# Spin-pumping damping with diffusive backflow

## Statement

A ferromagnetic film of thickness $t$ and saturation magnetisation $M_s$ carries a normal metal of thickness $d$, resistivity $\rho$ and spin diffusion length $\lambda$. When the magnetisation moves, the film sends angular momentum into the metal. Part of it returns, and the rest is lost to spin relaxation. Under the premises below, the Gilbert damping constant of the film rises by

$$\Delta\alpha=\frac{\gamma\hbar\,g_{\rm eff}}{4\pi M_s t},\qquad \frac{1}{g_{\rm eff}}=\frac{1}{g_{\rm mix}}+\frac{2e^2}{h}\,\rho\lambda\coth\frac{d}{\lambda}.$$

Here $\gamma>0$ is the magnitude of the gyromagnetic ratio in rad s$^{-1}$ T$^{-1}$, $e>0$ is the elementary charge, and $g_{\rm mix}$ is the real part of the spin-mixing conductance per area, counted in channels, so that its unit is m$^{-2}$. The two terms of $1/g_{\rm eff}$ are resistances in series: one of the interface, one of the metal.

## Conventions and premises

The interface lies at $z=0$ and the metal fills $0<z<d$. The unit vector $\mathbf m$ points along the magnetisation. The spin current $\mathbf J$ is the angular momentum that crosses unit area per unit time towards $+z$; its vector direction is that of the angular momentum. The spin accumulation $\boldsymbol\mu_s$ is an energy. Its length is the difference $\mu_\uparrow-\mu_\downarrow$ of the chemical potentials for angular momentum along and against its direction.

1. **Film.** The magnetisation is uniform and obeys
$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha_0\,\mathbf m\times\dot{\mathbf m},$$
where $\mathbf B$ is the effective field in tesla and $\alpha_0$ the damping constant without the metal. The angular momentum density of the film is $-M_s\mathbf m/\gamma$.
2. **Interface.** The scattering conserves spin along $\pm\mathbf m$, with reflection amplitudes $r^{\uparrow}_{n'n}$ and $r^{\downarrow}_{n'n}$ from channel $n$ to channel $n'$ of the metal. They are independent of energy over the range in which the occupations deviate from equilibrium. Spin transverse to $\mathbf m$ that enters the film is absorbed there. Electrons that arrive from inside the film have spin along $\pm\mathbf m$ and equilibrium occupation. The imaginary part of the mixing conductance is set to zero.
3. **Metal.** Spin moves by diffusion and relaxes isotropically with time constant $\tau$. The channels that run towards the interface are filled according to $\boldsymbol\mu_s(0)$. No spin leaves through the outer face $z=d$.
4. **Slow motion.** The magnetisation turns little during a reflection and during the time $\tau$, so the accumulation follows it quasi-statically.
5. **Charge.** No charge current flows, and conversion between spin and charge currents is left out.

## Proof

### Step 1: a static magnetisation absorbs transverse spin

Let $\mathbf m$ be at rest, and let the metal have an accumulation $\mathbf v$ perpendicular to $\mathbf m$. The occupation of the incoming channels is a matrix $\hat f(E)$ in spin space. With $f_0$ the equilibrium function,

$$\int(\hat f-f_0)\,dE=\tfrac12\,\boldsymbol\sigma\cdot\mathbf v,$$

because the chemical potentials of the two spin directions are shifted by $\pm v/2$. A channel carries $dE/h$ electrons per unit time, each with angular momentum $\hbar\boldsymbol\sigma/2$. The incoming angular momentum per channel and time is therefore

$$\frac1h\,\frac{\hbar}{2}\,{\rm Tr}\left[\boldsymbol\sigma\,\tfrac12\boldsymbol\sigma\cdot\mathbf v\right]=\frac{\mathbf v}{4\pi}.$$

For the reflected part, use the projectors $P_\pm=\frac12(1\pm\boldsymbol\sigma\cdot\mathbf m)$ and the reflection matrix $\hat r=r^\uparrow P_++r^\downarrow P_-$, with channel indices suppressed. Since $\mathbf v\perp\mathbf m$, the matrices $\boldsymbol\sigma\cdot\mathbf v$ and $\boldsymbol\sigma\cdot\mathbf m$ anticommute, so $P_\pm(\boldsymbol\sigma\cdot\mathbf v)P_\pm=0$ and

$$\hat r\,(\boldsymbol\sigma\cdot\mathbf v)\,\hat r^\dagger=r^\uparrow r^{\downarrow*}(\boldsymbol\sigma\cdot\mathbf v)P_-+r^\downarrow r^{\uparrow*}(\boldsymbol\sigma\cdot\mathbf v)P_+ .$$

With ${\rm Tr}[\sigma_i\sigma_j\sigma_k]=2i\epsilon_{ijk}$ the trace is

$$\tfrac12{\rm Tr}\left[\boldsymbol\sigma\,\hat r(\boldsymbol\sigma\cdot\mathbf v)\hat r^\dagger\right]={\rm Re}(r^\uparrow r^{\downarrow*})\,\mathbf v-{\rm Im}(r^\uparrow r^{\downarrow*})\,\mathbf m\times\mathbf v .$$

The part of $\hat f$ proportional to the unit matrix is reflected into $\hat r\hat r^\dagger$, which contains spin along $\mathbf m$ alone. The same holds for electrons emitted by the film. Neither contributes to the transverse balance.

Incoming minus reflected flux, summed over channels and divided by the area $A$, is the angular momentum absorbed by the film. Define

$$g_{\rm mix}=\frac1A\,{\rm Re}\sum_{n'n}\left(\delta_{n'n}-r^\uparrow_{n'n}r^{\downarrow*}_{n'n}\right).$$

By premise 2 the term along $\mathbf m\times\mathbf v$ drops out, and the absorbed flux is $g_{\rm mix}\mathbf v/4\pi$.

### Step 2: a moving magnetisation pumps spin

The instantaneous motion of $\mathbf m$ is a rotation with angular velocity

$$\boldsymbol\omega=\mathbf m\times\dot{\mathbf m},\qquad \boldsymbol\omega\times\mathbf m=\dot{\mathbf m},\qquad \boldsymbol\omega\cdot\mathbf m=0 .$$

The second relation follows from $|\mathbf m|=1$, which makes $\mathbf m\cdot\dot{\mathbf m}=0$. Pass to the frame that rotates with $\boldsymbol\omega$ and coincides with the laboratory frame at the instant considered, taken as time zero. Spinors transform as $\psi=U\psi'$ with $U=\exp(-i\,\boldsymbol\omega\cdot\boldsymbol\sigma\,t'/2)$, where $t'$ is the time. Inserting this into the Schrödinger equation with Hamiltonian $H$ gives

$$i\hbar\,\dot\psi'=\left(U^\dagger HU-\tfrac12\hbar\,\boldsymbol\omega\cdot\boldsymbol\sigma\right)\psi' .$$

In this frame the magnetisation is at rest, and the reflection of Step 1 applies at fixed energy $E'$. In the metal, the laboratory energy is $E=E'+\frac12\hbar\boldsymbol\omega\cdot\boldsymbol\sigma$. A laboratory occupation $f_0(E-\frac12\boldsymbol\sigma\cdot\boldsymbol\mu_s)$ thus becomes, to first order in $\boldsymbol\omega$ and $\boldsymbol\mu_s$,

$$f_0\left(E'-\tfrac12\boldsymbol\sigma\cdot(\boldsymbol\mu_s-\hbar\boldsymbol\omega)\right).$$

The film sees the accumulation $\boldsymbol\mu_s-\hbar\boldsymbol\omega$. It absorbs $g_{\rm mix}/4\pi$ times the transverse part of this vector. The current into the metal is the negative of the absorbed flux:

$$\mathbf J_\perp(0)=\frac{g_{\rm mix}}{4\pi}\left[\hbar\,\mathbf m\times\dot{\mathbf m}-\boldsymbol\mu_{s,\perp}(0)\right].$$

The first term is the pumped current, the second the backflow.

### Step 3: diffusion in the metal

Let $\nu$ be the density of states per spin, volume and energy, and $D$ the diffusion constant. The angular momentum density is $\mathbf s=\frac\hbar2\nu\boldsymbol\mu_s$, and the Einstein relation for two spin directions reads $1/\rho=2e^2\nu D$. Fick's law then gives

$$\mathbf J=-D\,\partial_z\mathbf s=-\frac{\hbar}{4e^2\rho}\,\partial_z\boldsymbol\mu_s .$$

The quasi-static balance of diffusion and relaxation is $D\,\partial_z^2\mathbf s=\mathbf s/\tau$, so that

$$\partial_z^2\boldsymbol\mu_s=\frac{\boldsymbol\mu_s}{\lambda^2},\qquad \lambda=\sqrt{D\tau}.$$

The solution with $\mathbf J(d)=0$ is

$$\boldsymbol\mu_s(z)=\boldsymbol\mu_s(0)\,\frac{\cosh[(d-z)/\lambda]}{\cosh(d/\lambda)} .$$

Its slope at the interface is $-\boldsymbol\mu_s(0)\tanh(d/\lambda)/\lambda$. The current that enters the metal is therefore

$$\mathbf J(0)=\frac{\hbar}{4e^2\rho\lambda}\tanh\frac d\lambda\;\boldsymbol\mu_s(0)=\frac{g_{\rm N}}{4\pi}\,\boldsymbol\mu_s(0),\qquad g_{\rm N}=\frac{h}{2e^2}\,\frac{\tanh(d/\lambda)}{\rho\lambda}.$$

The conversion uses $4\pi\hbar/4=h/2$.

### Step 4: matching

Consider first the component along $\mathbf m$. Since $\boldsymbol\omega\cdot\mathbf m=0$, there is no pumped source for it. An accumulation $\mu_\parallel$ along $\mathbf m$ would drive a current into the film, $J_\parallel(0)=-g_\parallel\mu_\parallel/4\pi$ with $g_\parallel\ge0$. Step 3 requires $J_\parallel(0)=g_{\rm N}\mu_\parallel/4\pi$ with $g_{\rm N}>0$. Both hold for $\mu_\parallel=0$ alone, so the accumulation at the interface is transverse.

For the transverse part, equate the currents of Steps 2 and 3:

$$g_{\rm mix}\left[\hbar\,\mathbf m\times\dot{\mathbf m}-\boldsymbol\mu_s(0)\right]=g_{\rm N}\,\boldsymbol\mu_s(0)
\quad\Rightarrow\quad
\boldsymbol\mu_s(0)=\frac{g_{\rm mix}}{g_{\rm mix}+g_{\rm N}}\,\hbar\,\mathbf m\times\dot{\mathbf m}.$$

Inserting this into $\mathbf J(0)=g_{\rm N}\boldsymbol\mu_s(0)/4\pi$ gives

$$\mathbf J(0)=\frac{\hbar}{4\pi}\,g_{\rm eff}\,\mathbf m\times\dot{\mathbf m},\qquad g_{\rm eff}=\frac{g_{\rm mix}\,g_{\rm N}}{g_{\rm mix}+g_{\rm N}} .$$

Hence $1/g_{\rm eff}=1/g_{\rm mix}+1/g_{\rm N}$, which is the second formula of the statement.

### Step 5: torque on the film

The film has angular momentum $-M_st\,\mathbf m/\gamma$ per area and loses $\mathbf J(0)$ per area and time:

$$-\frac{M_st}{\gamma}\,\dot{\mathbf m}\Big|_{\rm pump}=-\mathbf J(0)
\quad\Rightarrow\quad
\dot{\mathbf m}\Big|_{\rm pump}=\frac{\gamma\hbar\,g_{\rm eff}}{4\pi M_st}\,\mathbf m\times\dot{\mathbf m}.$$

Added to the equation of motion in premise 1, this term has the form of the damping term and the same sign. The damping constant becomes $\alpha_0+\Delta\alpha$ with the stated $\Delta\alpha$. $\blacksquare$

To see that the sign means loss, take $\mathbf B$ along a fixed axis and a small deviation of $\mathbf m$ from it. For total damping constant $\alpha$, the linearised equation for the transverse components $m_x,m_y$ is

$$\begin{pmatrix}1&\alpha\\-\alpha&1\end{pmatrix}\begin{pmatrix}\dot m_x\\\dot m_y\end{pmatrix}=\gamma B\begin{pmatrix}0&-1\\1&0\end{pmatrix}\begin{pmatrix}m_x\\m_y\end{pmatrix}.$$

The deviation decays at the rate $\alpha\gamma B/(1+\alpha^2)$, which is positive for $\alpha>0$.

## Energy balance

The energy loss can be divided between the metal and the interface. The energy of the film per area is $-M_st\,\mathbf m\cdot\mathbf B$ for constant $\mathbf B$. Taking $\mathbf m\times$ of the equation of motion and then the scalar product with $\dot{\mathbf m}$ gives $\gamma\mathbf B\cdot\dot{\mathbf m}=\alpha|\dot{\mathbf m}|^2$. The share of the energy loss due to $\Delta\alpha$ is thus

$$P=\frac{M_st}{\gamma}\,\Delta\alpha\,|\dot{\mathbf m}|^2=\frac{\hbar g_{\rm eff}}{4\pi}|\dot{\mathbf m}|^2=\mathbf J(0)\cdot\boldsymbol\omega .$$

In the metal, each spin direction has conductivity $1/(2\rho)$ and potential gradient $\pm\frac12\partial_z\mu_s$, which gives the heat density $(\partial_z\mu_s)^2/(4e^2\rho)$. Spin flips occur at the net rate $\nu\mu_s/(2\tau)$ per volume and release $\mu_s$ each, which adds $\nu\mu_s^2/(2\tau)=\mu_s^2/(4e^2\rho\lambda^2)$. With the profile of Step 3,

$$P_{\rm N}=\frac{1}{4e^2\rho}\int_0^d\left[(\partial_z\mu_s)^2+\frac{\mu_s^2}{\lambda^2}\right]dz=\frac{\tanh(d/\lambda)}{4e^2\rho\lambda}\,\mu_s(0)^2=\frac{\mathbf J(0)\cdot\boldsymbol\mu_s(0)}{\hbar}.$$

The remainder belongs to the absorption at the interface:

$$P-P_{\rm N}=\frac{\mathbf J(0)\cdot[\hbar\boldsymbol\omega-\boldsymbol\mu_s(0)]}{\hbar}=\frac{g_{\rm mix}}{4\pi\hbar}\,|\hbar\boldsymbol\omega-\boldsymbol\mu_s(0)|^2\ge0 .$$

Both parts are non-negative, and they divide the loss in the ratio $1/g_{\rm N}$ to $1/g_{\rm mix}$, as for two resistors that carry one current.

## Consequences

**Ceiling set by the metal.** Since $g_{\rm eff}<g_{\rm N}$ and $\tanh(d/\lambda)<1$,

$$\Delta\alpha<\frac{\gamma\hbar^2}{4e^2M_st\,\rho\lambda}$$

for every value of $g_{\rm mix}$. A more transparent interface cannot lift the damping above this bound.

**Thin metal.** For $d\to0$ at fixed $\rho$ and $\lambda$, $g_{\rm N}$ tends to zero and controls $g_{\rm eff}$:

$$\Delta\alpha\to\frac{\gamma\hbar^2d}{4e^2M_st\,\rho\lambda^2}=\frac{\gamma\hbar^2\nu d}{2M_st\,\tau}.$$

The damping is then proportional to the number of states in the metal and to the spin-flip rate, and it no longer depends on $g_{\rm mix}$.

**Sensitivity.** Differentiation of $g_{\rm eff}$ gives

$$\frac{\partial\ln\Delta\alpha}{\partial\ln g_{\rm mix}}=\frac{g_{\rm eff}}{g_{\rm mix}}.$$

When $g_{\rm mix}$ is inferred from a damping reading, a small relative error of $\Delta\alpha$ is multiplied by $g_{\rm mix}/g_{\rm eff}$.

## Numerical illustration: a model CoFeB/Ta bilayer

A model of a CoFeB/Ta bilayer for spin–orbit torque has a ferromagnet of thickness $t=$ 1.5 nm and a metal of thickness $d=$ 5 nm. The remaining parameters are assumed, so the results are those of the model:

| Assumed parameter | Value |
|---|---|
| Landé factor $g_L$, with $\gamma=g_L\mu_B/\hbar$ | 2 |
| Saturation magnetisation $M_s$ | 10⁶ A/m |
| Resistivity $\rho$ of the metal | 2 × 10⁻⁶ Ω m |
| Spin diffusion length $\lambda$ | 1.5 nm |
| Mixing conductance $g_{\rm mix}$ | 10 nm$^{-2}$ |

The interface contributes $1/g_{\rm mix}=$ 0.100 nm². With $\coth(d/\lambda)=$ 1.0025, the metal contributes $1/g_{\rm N}=$ 0.233 nm², the larger of the two. The sum gives $g_{\rm eff}=$ 3.00 nm$^{-2}$, and the added damping is

$\Delta\alpha=$ 0.00295.

With $g_{\rm mix}$ in place of $g_{\rm eff}$, that is without backflow, the formula would give 0.00984. The backflow reduces the damping by the factor $g_{\rm eff}/g_{\rm mix}=$ 0.300, which is also the sensitivity of $\Delta\alpha$ to $g_{\rm mix}$. The ceiling, approached for $g_{\rm mix}\to\infty$ and $d/\lambda\to\infty$, is 0.00423.

The added damping nearly follows the result without backflow at small $g_{\rm mix}$, then bends away from it and levels off close to the ceiling. Plotted is $\Delta\alpha$ against $g_{\rm mix}$ with $t=$ 1.5 nm, $d=$ 5 nm and the tabulated values of $g_L$, $M_s$, $\rho$ and $\lambda$ held fixed. The vertical line marks the assumed $g_{\rm mix}=$ 10 nm$^{-2}$, where the two curves are already well apart.

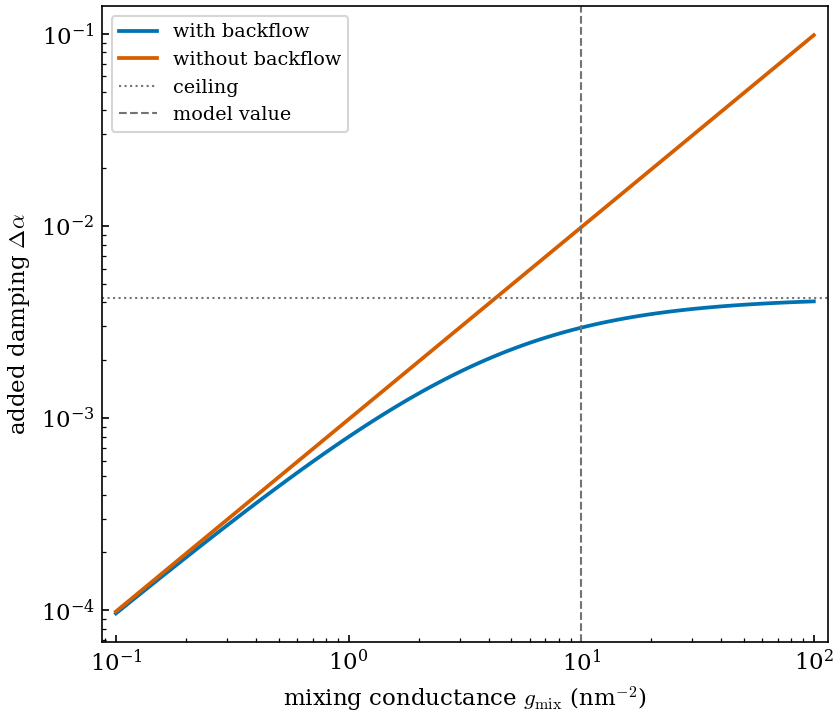

